## Problem: L1₀ against L1₁ in Cu–Au and Cu–Pt models

Atoms of Cu and of a second metal X fill every site of a rigid fcc lattice. A site carries $\sigma=+1$ for Cu and $\sigma=-1$ for X. Each nearest-neighbour pair contributes $J_1\sigma\sigma'$ to the energy, each second-neighbour pair contributes $J_2\sigma\sigma'$, and all other pairs contribute nothing. The temperature is zero.

The couplings below are assumed, so the results belong to the models and not to the real alloys. In all three, $J_1$ = 12 meV.

| Model | X | $J_2$ (meV) | $J_2/J_1$ |
|---|---|---|---|
| A | Au | −3 | −0.250 |
| B | Pt | 9 | 0.750 |
| C | Pt | 5 | 0.417 |

Energies are formation energies per site, measured from the pure elements on the same lattice.

1. For model A, find the chemical-potential differences at which the ground state changes from CuAu to Cu₃Au and from Cu₃Au to Cu.
2. Find a ground state and its energy at composition CuX for each model.
3. For model C, decide between L1₂ and D0₂₂ at composition Cu₃Pt.
4. Put the couplings of model B on a bcc lattice and decide between B2 and B32.

## Solution, as comments on the short argument

### "The energy is linear in the correlations."

*Comment.* Three averages over the crystal are needed: $m=\langle\sigma\rangle$, the nearest-neighbour correlation $x=\langle\sigma\sigma'\rangle_1$ and the second-neighbour correlation $y=\langle\sigma\sigma'\rangle_2$. An fcc site has 12 nearest and 6 second neighbours. Each pair is shared by two sites, which leaves 6 and 3 pairs per site. Both pure elements have $x=y=1$, so the formation energy per site is

$$e=6J_1(x-1)+3J_2(y-1).$$

Some accounts use $V_n=E_{AA}+E_{BB}-2E_{AB}$ for a pair in shell $n$. Inserting $J_n\sigma\sigma'$ gives $V_n=J_n+J_n+2J_n=4J_n$. Hence $V_2/V_1=J_2/J_1$, and a criterion stated as a ratio is the same in both notations.

### "A chemical potential acts as a field."

*Comment.* The site fractions are $(1+m)/2$ for Cu and $(1-m)/2$ for X. Subtracting $\mu_{\rm Cu}$ and $\mu_{\rm X}$ times these fractions from $e$ gives

$$e-hm-\tfrac12(\mu_{\rm Cu}+\mu_{\rm X}),\qquad h=\tfrac12(\mu_{\rm Cu}-\mu_{\rm X}),$$

with each chemical potential measured from the energy of its pure element. The last term is the same for all structures at given chemical potentials. It is therefore enough to minimise $\omega=e-hm$. The difference $\mu_{\rm Cu}-\mu_{\rm X}$ is $2h$, a factor of two to keep in mind when a boundary in $h$ is converted.

### "Since $p\ge0$, the correlations lie in a convex polytope."

*Comment.* Take all tetrahedra of four mutual nearest neighbours, and let $P_k$ be the fraction of them that holds $k$ atoms X. These fractions are non-negative and add up to 1. Every site lies in the same number of tetrahedra, and so does every nearest-neighbour pair. Averages over tetrahedra therefore reproduce $m$ and $x$.

A tetrahedron with $k$ atoms X has total spin $S=4-2k$. From $S^2=4+2\sum\sigma\sigma'$ over its six pairs, its mean pair product is $(S^2-4)/12$. This gives five points:

| $k$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $m$ | 1 | 1/2 | 0 | −1/2 | −1 |
| $x$ | 1 | 0 | −1/3 | 0 | 1 |

The pair $(m,x)$ of any crystal is the average of these points with weights $P_k$, so it lies in their convex hull. In particular,

$$1+3x=4(P_0+P_4)+P_1+P_3\ge0,$$

which is the bound $x\ge-\tfrac13$. Equality requires two atoms of each kind in every tetrahedron.

### "A linear function is minimal at a vertex."

*Comment.* A linear function of a weighted average is the weighted average of its values at the vertices. It cannot be smaller than the smallest of them. This gives a lower bound on the energy. The bound is the ground-state energy if some crystal attains it, so a structure must be named for each vertex used.

Write the fcc sites as $(u,v,w)\,a/2$ with integers whose sum is even, where $a$ is the cubic lattice parameter. The parities of $u,v,w$ divide the sites into four simple cubic sublattices. A nearest-neighbour step changes two parities, so a tetrahedron has one site on each sublattice. The vertices are then realised as follows:

- Cu on all four sublattices is the pure metal, with $k=0$ everywhere.
- X on one sublattice is L1₂, with $k=1$ everywhere.
- X on two sublattices is L1₀, with $k=2$ everywhere.

Exchanging Cu and X gives the remaining two vertices.

### "The field boundaries are $4J$ and $12J$."

*Comment.* These boundaries follow for $J_1>0$ and $J_2=0$, and they survive a negative $J_2$. A second-neighbour step changes one coordinate by 2 and keeps all parities. The structures just listed therefore have $y=1$. Since $y\le1$ in any crystal, the term $3J_2(y-1)$ is non-negative for $J_2<0$ and vanishes in these structures. They keep their energies while no competitor is lowered:

$$\omega_{\rm Cu}=-h,\qquad \omega_{\rm L1_2}=-6J_1-\tfrac12h,\qquad \omega_{\rm L1_0}=-8J_1.$$

Equating neighbours in this sequence gives

$$h_1=4J_1,\qquad h_2=12J_1.$$

For model A, $h_1$ = 48.0 meV and $h_2$ = 144 meV. The chemical-potential differences are twice as large:

- CuAu to Cu₃Au at $\mu_{\rm Cu}-\mu_{\rm Au}$ = 96.0 meV;
- Cu₃Au to Cu at $\mu_{\rm Cu}-\mu_{\rm Au}$ = 288 meV.

The convex hull of energy against Cu fraction gives the same numbers. Its points are $-8J_1$ at fraction 1/2, $-6J_1$ at 3/4 and 0 at 1. The slopes of the two connecting lines are $2J_1/(1/4)=8J_1$ and $6J_1/(1/4)=24J_1$, which are $2h_1$ and $2h_2$. This answers part 1.

### "With second neighbours, a larger cluster is needed."

*Comment.* The tetrahedron contains no second-neighbour pair, so it cannot link $y$ to $x$. The octahedron can. Its six sites surround a point with odd $u+v+w$, one step away along each axis in both directions. Three opposite pairs are second neighbours, and the other 12 pairs are nearest neighbours. Averaging the squared total spin over all octahedra gives

$$\langle S^2\rangle=6+2(12x+3y)\ge0,\qquad\text{so}\qquad 4x+y+1\ge0.$$

Together with $x\ge-\tfrac13$ and $-1\le y\le1$, this inequality settles the problem at composition CuX.

### "L1₁ appears for $V_2/V_1>1/2$."

*Comment.* Equating the energies of L1₀ and L1₁ does not give 1/2, because a third structure lies between them. Let $g$ have period 4 with $g(0)=g(1)=+1$ and $g(2)=g(3)=-1$. The three candidates, the middle one called Q here, are:

| Structure | $\sigma(u,v,w)$ | Unlike nearest | Unlike second | $x$ | $y$ | $e$ |
|---|---|---|---|---|---|---|
| L1₀ | $(-1)^u$ | 8 of 12 | 0 of 6 | −1/3 | 1 | $-8J_1$ |
| Q | $(-1)^u g(v)$ | 8 of 12 | 2 of 6 | −1/3 | 1/3 | $-8J_1-2J_2$ |
| L1₁ | $g(u+v+w)$ | 6 of 12 | 6 of 6 | 0 | −1 | $-6J_1-6J_2$ |

The correlation is 1 minus twice the unlike fraction. For Q the count goes as follows. The four steps $(\pm1,0,\pm1)$ reverse the spin. Of the four steps $(0,\pm1,\pm1)$, two cross a sign change of $g$ and reverse it. Of the four steps $(\pm1,\pm1,0)$, the two that do not cross a sign change reverse it. Among second neighbours, the two steps $(0,\pm2,0)$ reverse it.

To show that no other arrangement does better, write the energy as non-negative terms plus a constant. For $J_1>0$ there are three ranges.

For $J_2\le0$,

$$e=6J_1\left(x+\tfrac13\right)-3J_2(1-y)-8J_1\;\ge\;-8J_1.$$

For $0\le J_2\le J_1/2$,

$$e=3J_2(4x+y+1)+6(J_1-2J_2)\left(x+\tfrac13\right)-8J_1-2J_2\;\ge\;-8J_1-2J_2.$$

For $J_2\ge J_1/2$,

$$e=\tfrac32J_1(4x+y+1)+\tfrac32(2J_2-J_1)(y+1)-6J_1-6J_2\;\ge\;-6J_1-6J_2.$$

The three bounds are attained by L1₀, Q and L1₁ in turn. The coefficients show where the ranges end: $J_1-2J_2$ changes sign at $J_2/J_1=1/2$, and there Q hands over to L1₁.

Which of the three structures is lowest at a given ratio $J_2/J_1$? The plot shows their energies at composition CuX in units of $J_1>0$, with vertical lines at the ratios of the three models. The lowest line changes from L1₀ to Q at 0 and from Q to L1₁ at 1/2, while the lines of L1₀ and L1₁ cross above that of Q.

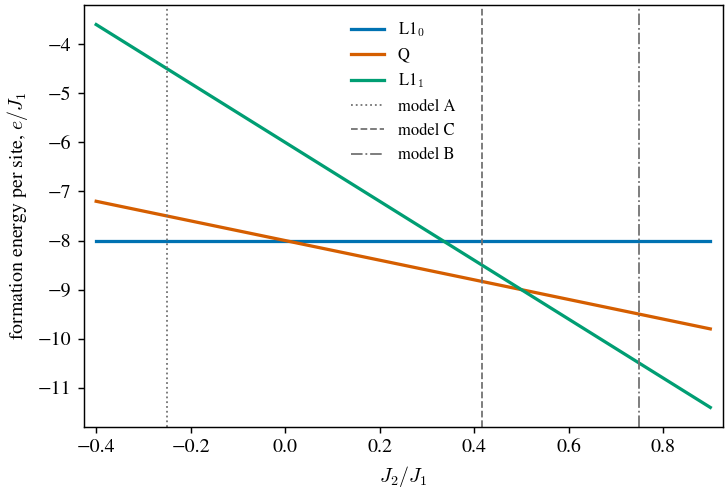

The energies in meV per site are:

| Model | L1₀ | Q | L1₁ | Ground state |
|---|---|---|---|---|
| A, Cu–Au | −96.0 | −90.0 | −54.0 | L1₀ |
| B, Cu–Pt | −96.0 | −114 | −126 | L1₁ |
| C, Cu–Pt | −96.0 | −106 | −102 | Q |

In model A, L1₀ lies 42.0 meV per site below L1₁. In model B, L1₁ lies 30.0 meV below L1₀ and 12.0 meV below Q.

Model C shows the cost of comparing two candidates alone. The energies of L1₀ and L1₁ cross at $-8J_1=-6J_1-6J_2$, that is, at $J_2/J_1=1/3$. Model C lies above this ratio, so L1₁ beats L1₀ by 6.00 meV. Yet Q is lower than L1₁ by a further 4.00 meV. The direct crossing at 1/3 is thus no boundary between ground states. This answers part 2.

### "D0₂₂ replaces L1₂ for $V_2>0$."

*Comment.* At composition Cu₃X, $m=1/2$, and the mean spin of an octahedron is $6m=3$. Its total spin is an even integer. No even integer lies strictly between 2 and 4, so $(S-2)(S-4)\ge0$ for each octahedron. The average is

$$6+24x+6y-6\cdot3+8\ge0,\qquad\text{so}\qquad 4x+y\ge\tfrac23.$$

For tetrahedra the mean total spin is $4m=2$. The average of $(S-2)^2\ge0$ is $4+12x-8+4\ge0$, so $x\ge0$. For $0\le J_2\le J_1/2$ it follows that

$$e=3J_2\left(4x+y-\tfrac23\right)+6(J_1-2J_2)\,x-6J_1-J_2\;\ge\;-6J_1-J_2.$$

D0₂₂ attains this bound. Its X atoms sit at $(0,0,0)$ and $(1,1,2)$, repeated by $(2,0,0)$, $(0,2,0)$ and $(0,0,4)$, all in units of $a/2$. Each X atom has 12 Cu nearest neighbours, and 4 X and 2 Cu second neighbours. One site in four is X, so the unlike fractions are $2\cdot\tfrac14\cdot1=\tfrac12$ and $2\cdot\tfrac14\cdot\tfrac26=\tfrac16$. These give $x=0$ and $y=\tfrac23$.

L1₂ has $x=0$ and $y=1$, hence $e=-6J_1$. The two structures differ by $J_2$ alone, and the sign of $J_2$ decides between them. In model C, L1₂ has −72.0 meV and D0₂₂ has −77.0 meV per site, so D0₂₂ is the ground state at this composition.

The bound also covers a mixture of two phases with mean composition Cu₃Pt, provided that the interfaces hold a vanishing fraction of the sites. The correlations of the mixture are weighted averages over the phases, and the whole mixture obeys the same inequalities. D0₂₂ therefore lies on the convex hull of model C. This answers part 3.

### "On bcc, B32 replaces B2 for $V_2/V_1>2/3$."

*Comment.* The method is unchanged, but the pair counts differ. A bcc site has 8 nearest and 6 second neighbours, hence 4 and 3 pairs per site:

$$e=4J_1(x-1)+3J_2(y-1).$$

The sites are $(u,v,w)\,a/2$ with all three integers even or all three odd. The cluster is the tetrahedron $(0,0,0)$, $(2,0,0)$, $(1,1,1)$, $(1,1,-1)$ and its copies under the lattice symmetries. It has four nearest-neighbour and two second-neighbour pairs, so

$$\langle S^2\rangle=4+2(4x+2y)\ge0,\qquad\text{so}\qquad 2x+y+1\ge0.$$

For $0\le J_2\le 2J_1/3$,

$$e=3J_2(2x+y+1)+(4J_1-6J_2)(x+1)-8J_1\;\ge\;-8J_1,$$

and for $J_2\ge 2J_1/3$,

$$e=2J_1(2x+y+1)+(3J_2-2J_1)(y+1)-4J_1-6J_2\;\ge\;-4J_1-6J_2.$$

B2 is $\sigma=(-1)^u$, with $x=-1$ and $y=1$, and attains the first bound. B32 is $\sigma=g(u+v+w)$. Of its 8 nearest-neighbour steps, four change $u+v+w$ by $+1$ modulo 4 and four by $-1$. One of these two groups reverses the spin, which gives $x=0$. Each second-neighbour step changes the sum by 2 and reverses the spin, which gives $y=-1$. B32 therefore attains the second bound.

With the couplings of model B, B2 has −96.0 meV and B32 has −102 meV per site. B32 is the ground state, in line with $J_2/J_1$ = 0.750, which exceeds 2/3. This answers part 4.

## Results

| Part | Model | Result |
|---|---|---|
| 1 | A | $\mu_{\rm Cu}-\mu_{\rm Au}$ = 96.0 meV and 288 meV |
| 2 | A | L1₀, −96.0 meV per site |
| 2 | B | L1₁, −126 meV per site |
| 2 | C | Q, −106 meV per site |
| 3 | C | D0₂₂, −77.0 meV per site |
| 4 | B on bcc | B32, −102 meV per site |